Dear colleague,

The nitrogen density you predict for your Al film depends on when you read the N$_2$ pressure. The estimate

$$c_0=\frac{a\,s\,P_0}{R\sqrt{2\pi m kT}}$$

uses the partial pressure $P_0$ read before growth, and so assumes that the growing film leaves this pressure unchanged. Here $a=2$ is the number of N atoms per molecule, $s$ the probability that an arriving molecule leaves both atoms in the film, $R$ the growth speed, $m$ the molecular mass and $T$ the gas temperature.

**Where the assumption enters**

Let the gas reaching the film be Maxwellian, with the chamber's number density $n=P/kT$, and treat the surface as at rest. The arriving flux is

$$J=n\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/2kT}\,dv=nw,\qquad w=\sqrt{\frac{kT}{2\pi m}}.$$

Thus $J=P/\sqrt{2\pi mkT}$. In a time $dt$, an area $A$ gains $a s J A\,dt$ nitrogen atoms and a volume $AR\,dt$, so $c=asJ/R$. The pressure in this $J$ is the one during growth. Replacing it by $P_0$ is the assumption.

**Dropping it**

Suppose N$_2$ leaks into the chamber volume $V$ at a constant rate of $L$ molecules per unit time. A pump of constant volumetric speed $S$ removes $nS$, and the film is the only other sink, active only during growth. Then

$$V\frac{dn}{dt}=L-nS-sAwn.$$

Before growth the steady state gives $L=n_0S$, with $n_0=P_0/kT$. During growth, after a time long compared with $V/(S+sAw)$, it gives

$$P=\frac{P_0}{1+\beta},\qquad \beta=\frac{sAw}{S}.$$

The film acts as a second pump of speed $sAw$. Since $c$ is proportional to $P$,

$$c=\frac{c_0}{1+\beta}=c_0\left(1-\beta+\frac{\beta^2}{1+\beta}\right).$$

The first correction is therefore $-\beta c_0$.

**Your film**

Take $P_0=$ 10⁻⁷ Pa, $T=$ 300 K, $R=$ 0.1 nm/s, $A=$ 100 cm² and $S=$ 1 m³/s. I assume $s=$ 0.01, so the densities below belong to this model.

| Quantity | Value |
|---|---|
| $c_0$ | 5.75 × 10¹⁷ cm⁻³ |
| $\beta$ | 1.19 % |
| First correction, $-\beta c_0$ | −6.84 × 10¹⁵ cm⁻³ |
| $c$, with the full factor $1/(1+\beta)$ | 5.68 × 10¹⁷ cm⁻³ |

For this $s$ the correction is below two percent.

If you want an upper limit that needs no value of $s$, write $\beta=Bs$ with $B=Aw/S$. Then $c$ is proportional to $s/(1+Bs)$, whose derivative $1/(1+Bs)^2$ is positive. The largest density therefore belongs to $s=1$. There $\beta=B=$ 1.19, which exceeds 1, and the first-order factor $1-\beta$ is negative. The full factor is needed: it lowers the limit from 5.75 × 10¹⁹ cm⁻³ to 2.62 × 10¹⁹ cm⁻³.

The plot below shows the three estimates of the density against $s$, with $P_0$, $T$, $R$, $A$ and $S$ held at the values for your film. They merge at small $s$, but the first-order estimate turns over and becomes negative beyond $s=1/B=$ 0.84. The density with the full factor keeps rising up to $s=1$, falling ever further below $c_0$.

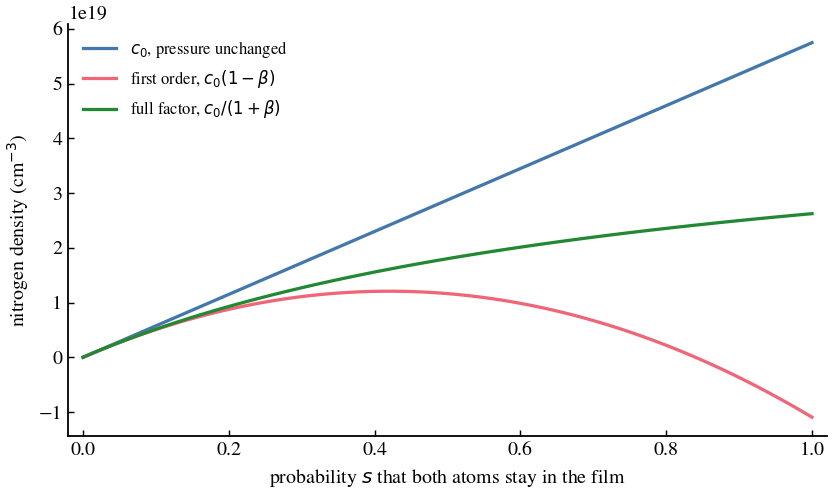

If you instead read the N$_2$ partial pressure during steady growth, put that $P$ into the original formula in place of $P_0$. The film's pumping is then already in the reading, and dividing by $1+\beta$ would count it twice.